**Statement under comment.** A dopant enters the half-space $x>0$ with diffusivity $D=D_0(C/C_0)^n$, $n>0$. The surface concentration is held at $C_0$ and the solid is free of dopant at $t=0$. The profile ends at $x_f=a_n\sqrt{D_0t}$, and as $x\to x_f$ from below

$$\left(\frac{C}{C_0}\right)^n\simeq\frac{n\,x_f\,(x_f-x)}{2D_0t}.$$

For $n>1$ the slope at the front is infinite.

**Conventions.** $C(x,t)$ is the concentration averaged over a plane parallel to the surface. $C_0$ is the surface concentration itself, so $D_0$ is the diffusivity at the surface. If instead a diffusivity $D_r$ is quoted at another concentration $C_r$, then $D_0=D_r(C_0/C_r)^n$. The sign $\simeq$ means that the ratio of the two sides tends to 1.

## Comment 1, on "$D\propto C^n$"

**Problem.** Zinc in gallium arsenide is modelled as an immobile acceptor $\mathrm{Zn}_s^-$ of concentration $C$ and a mobile interstitial $\mathrm{Zn}_i^{z+}$ of concentration $C_i\ll C$. They exchange through neutral gallium vacancies of fixed concentration:

$$\mathrm{Zn}_i^{z+}+V^0\rightleftharpoons \mathrm{Zn}_s^-+(z+1)\,h^+.$$

The reaction is in local equilibrium. The holes are nondegenerate, far outnumber the electrons and are in equilibrium with the built-in field. Find $n$, with the drift of the interstitials included.

**Solution.** Mass action gives $C_i\propto C\,p^{z+1}$. Neutrality gives $p=C$, since $C_i$ is small. Hence $C_i=\kappa C^{z+2}$ with a constant $\kappa$.

Zero hole current requires the field $E=(k_BT/e)\,p^{-1}\,\partial p/\partial x$. With the Einstein relation for the interstitials, their flux is

$$J=-D_i\left(\frac{\partial C_i}{\partial x}-z\,\frac{C_i}{p}\frac{\partial p}{\partial x}\right)
=-D_i\,\frac{C_i}{C}\,(z+2-z)\,\frac{\partial C}{\partial x}.$$

Nearly all zinc sits on the acceptor sites, so this flux changes $C$, and

$$D=\frac{2D_iC_i}{C}=2D_i\kappa\,C^{z+1},\qquad n=z+1.$$

Drift changes the prefactor from $z+2$ to 2 and leaves the exponent alone. In this model $n=3$ belongs to a doubly charged interstitial, $z=2$.

## Comment 2, on "the front lies at"

**Problem.** Show that the profile depends on $x/\sqrt{D_0t}$, and that it ends at a finite depth instead of trailing off to infinity.

**Solution.** Put $u=C/C_0$ and $\eta=x/\sqrt{D_0t}$. Then $\partial u/\partial t=-(\eta/2t)\,u'$ and $\partial u/\partial x=u'/\sqrt{D_0t}$, where the prime is $d/d\eta$. The diffusion equation becomes

$$(u^nu')'=-\frac{\eta}{2}\,u'.$$

Both conditions fit the single variable: $u(0)=1$ at the surface, and $u\to0$ for $\eta\to\infty$, which covers $t\to0$ at fixed $x$.

Let $f=u^nu'$. Where $u>0$, the equation reads $f'=-\eta f/(2u^n)$, so $f$ cannot change sign. As $u$ falls from 1 to 0, $f$ is negative and $u$ decreases throughout.

Suppose now that $u>0$ at every $\eta$.

- Since $f'>0$, $f$ rises to a limit $-k\le0$. From $(u^{n+1})'=(n+1)f\le-(n+1)k$, a positive $k$ would drive $u^{n+1}$ below zero. Hence $f\to0$.
- Integrating $f'$ from $\eta$ to infinity gives
$$-u^nu'=\frac12\int_\eta^\infty s\,(-u'(s))\,ds\;\ge\;\frac{\eta}{2}\,u .$$
- Division by $u$ gives $-(u^n)'\ge n\eta/2$, and therefore $u^n\le1-n\eta^2/4$.

The last bound is negative beyond $\eta=2/\sqrt n$, which contradicts $u>0$. So $u$ reaches zero at a finite $\eta=a_n$. Beyond it $u=0$, and the front lies at $x_f=a_n\sqrt{D_0t}$.

## Comment 3, on "near it"

**Problem.** Derive the shape at the front, together with a bound on its error that holds at every depth.

**Solution.** First the boundary condition. Ahead of the front there is neither dopant nor flux. Conservation across the moving front makes the flux just behind it equal to the concentration there times the front speed. That concentration is zero, so $f(a_n)=0$.

Integrating the equation from $\eta$ to $a_n$, and writing $a$ for $a_n$,

$$-u^nu'=\frac12\int_\eta^a s\,(-u'(s))\,ds .$$

The factor $s$ lies between $\eta$ and $a$, and $\int_\eta^a(-u')\,ds=u(\eta)$. The integral is thus enclosed from both sides, and division by $u$ gives

$$\frac{n\eta}{2}\;\le\;-(u^n)'\;\le\;\frac{na}{2}.$$

At the front the two bounds meet, so the slope of $u^n$ there is $-na/2$. A further integration from $\eta$ to $a$ gives

$$\frac n4\,(a^2-\eta^2)\;\le\;u^n\;\le\;\frac{na}{2}\,(a-\eta).$$

The upper bound is the stated front law: with $a=x_f/\sqrt{D_0t}$ and $\eta=x/\sqrt{D_0t}$ it becomes $n\,x_f(x_f-x)/(2D_0t)$. The ratio of the lower bound to the upper one is $(a+\eta)/(2a)$. Hence

$$1-\frac{x_f-x}{2x_f}\;\le\;\frac{(C/C_0)^n}{n\,x_f(x_f-x)/(2D_0t)}\;\le\;1 .$$

The ratio tends to 1 at the front, which proves the law. At any depth the law overestimates $(C/C_0)^n$ by no more than the fraction $(x_f-x)/(2x_f)$ of the law's own value.

At the surface, $\eta=0$ and $u=1$, the same pair of bounds encloses the front coefficient:

$$\sqrt{2/n}\;\le\;a_n\;\le\;2/\sqrt n .$$

## Comment 4, on "the slope is infinite"

**Problem.** Find the slope of $C$ at the front for each $n>0$. Explain how an infinite slope is compatible with zero flux.

**Solution.** Since $(u^n)'=n\,u^{n-1}u'$, the enclosure of Comment 3 reads

$$\frac{\eta}{2}\,u^{1-n}\;\le\;-u'\;\le\;\frac a2\,u^{1-n}.$$

As $u\to0$ and $\eta\to a$, three cases follow:

- for $n>1$, $u^{1-n}$ grows without bound, and so does $-u'$;
- for $n=1$, $-u'\to a/2$, so the slope is the finite value $-C_0x_f/(2D_0t)$;
- for $0<n<1$, $u^{1-n}\to0$, and the profile meets the axis with zero slope.

In physical units, near the front,

$$-\frac{\partial C}{\partial x}\simeq\frac{C_0x_f}{2D_0t}\left(\frac{C_0}{C}\right)^{n-1}.$$

Multiplying by $D=D_0(C/C_0)^n$ gives the flux

$$J\simeq\frac{x_f}{2t}\,C=\frac{dx_f}{dt}\,C .$$

The diffusivity falls as $C^n$ while the slope grows as $C^{1-n}$ for $n>1$. Their product falls as $C$ and vanishes at the front. The flux carries the local concentration forward at the speed of the front.

## Comment 5, on "$a_n$"

**Problem.** The front law contains $a_n$, which the surface condition must fix. Compute $a_3$ without trial values of the front position.

**Solution.** Let $v=u^n$. Inserting $u=v^{1/n}$ and multiplying by $n\,v^{1-1/n}$ turns the equation into

$$v\,v''+\frac{v'^2}{n}+\frac{\eta}{2}\,v'=0 .$$

Now measure from the front: $s=1-\eta/a$ and $v=a^2w(s)$. Every term acquires the factor $a^2$, which cancels. With the prime now meaning $d/ds$,

$$w\,w''+\frac{w'^2}{n}-\frac{1-s}{2}\,w'=0,\qquad w(0)=0,\quad w'(0)=\frac n2 .$$

The starting slope is the front law of Comment 3. The unknown $a$ has left the problem and returns through $u=1$ at the surface, where $s=1$:

$$a_n=\frac{1}{\sqrt{w(1)}} .$$

For $n=3$ write $w=\tfrac32s+w_2s^2+w_3s^3+w_4s^4+\dots$ The coefficients of $s$, $s^2$ and $s^3$ in the equation give in turn

$$4w_2+\tfrac34=0,$$
$$\tfrac{21}{2}w_3+\tfrac{10}{3}w_2^2+w_2=0,$$
$$20w_4+12w_2w_3+\tfrac32w_3=0 .$$

Hence $w_2=-3/16$, $w_3$ = 0.00670 and $w_4$ = 2.51 × 10⁻⁴. Truncation after $s^4$ gives $w(1)$ = 1.3194 and

$a_3$ = 0.8706,

which lies between the bounds 0.816 and 1.15 of Comment 3.

An integral relation checks the truncation. Multiply $(u^nu')'=-\eta u'/2$ by $\eta$ and integrate by parts from 0 to $a$. The boundary terms vanish, and

$$\int_0^a\eta\,u\,d\eta=-\int_0^a u^nu'\,d\eta=\frac{1}{n+1}.$$

For $n=3$, with $u=(w(s)/w(1))^{1/3}$, this becomes

$$a_3=\frac12\left[\int_0^1(1-s)\,u\,ds\right]^{-1/2}.$$

The truncated series inserted here yields 0.8706, in agreement with the first value to better than one part in ten thousand.

The plot below shows $(C/C_0)^3$ for $n=3$ against the depth as a fraction of $x_f$, from the truncated series and from the two bounds of Comment 3. The three curves meet at the front with a common slope, and the series stays between the bounds at every depth. At the surface, where the series gives 1, the front law has risen to 1.14.

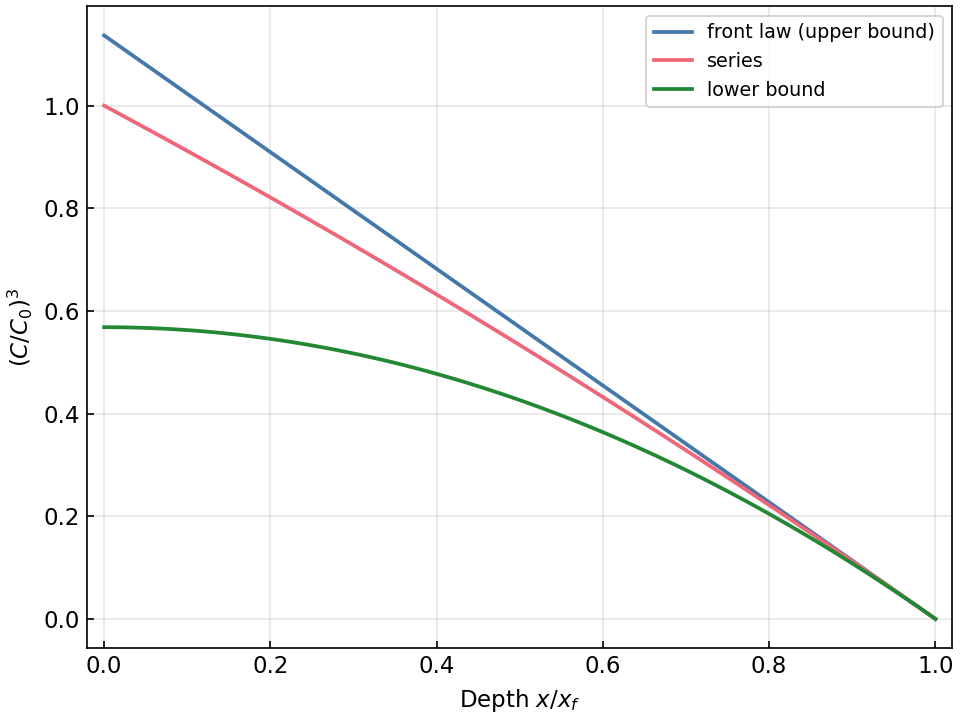

The dose follows from the same profile. Comment 3's integral taken at $\eta=0$ gives, after integration by parts, $\int_0^au\,d\eta=-2u'(0)$. For $n=3$ the integral is 0.665, so the dopant per area is this number times $C_0\sqrt{D_0t}$.

## Comment 6, on the case of zinc in gallium arsenide

**Problem.** The zinc model of Comment 1 with $n=3$ is given a surface concentration of 10¹⁹ cm⁻³ for 3600 s. The diffusivity at the surface is an assumed parameter, $D_0$ = 10⁻¹¹ cm²/s. Find the depth and speed of the front, the dose, and the distance from the front at which $C$ has risen to $C_0/10$, $C_0/5$ and $C_0/2$.

**Solution.** The diffusion length $\sqrt{D_0t}$ is 1897 nm. The front therefore lies at

$x_f$ = 1652 nm

and moves at $x_f/(2t)$ = 0.229 nm/s. The dose is 1.26 × 10¹⁵ cm⁻².

Solving the front law for the distance behind the front gives

$$x_f-x\simeq\frac{2D_0t}{3x_f}\left(\frac{C}{C_0}\right)^3 .$$

The second column of the table uses this law. The third solves $a_3^2\,w(s)=(C/C_0)^3$ with the series of Comment 5 and takes $x_f-x=s\,x_f$.

| $C/C_0$ | front law (nm) | series (nm) |
|---|---|---|
| 1/10 | 1.453 | 1.453 |
| 1/5 | 11.62 | 11.63 |
| 1/2 | 181.6 | 184.2 |

The front law gives the shorter distance, as it must, since it is an upper bound on $(C/C_0)^3$. At half the surface concentration the depth is still 0.888 of $x_f$: the profile is a shoulder that ends in a steep drop.

At $C=C_0/10$ the slope law of Comment 4 gives

$-\partial C/\partial x$ = 2.29 × 10²⁴ cm⁻⁴,

while the flux is 2.29 × 10¹⁰ cm⁻² s⁻¹. Closer to the front the slope grows as $C^{-2}$ and the flux falls as $C$.

Two scalings complete the case. At fixed $C/C_0$, the distance $x_f-x$ grows as $\sqrt t$, just as $x_f$ does, so the drop keeps its share of the depth. With temperature, vacancy concentration and time fixed, Comment 1 gives $D_0\propto C_0^3$, hence $x_f\propto C_0^{3/2}$: a surface concentration four times as high puts the front eight times as deep. These results hold for the model with its power law kept down to $C=0$, and the lengths rest on the assumed $D_0$.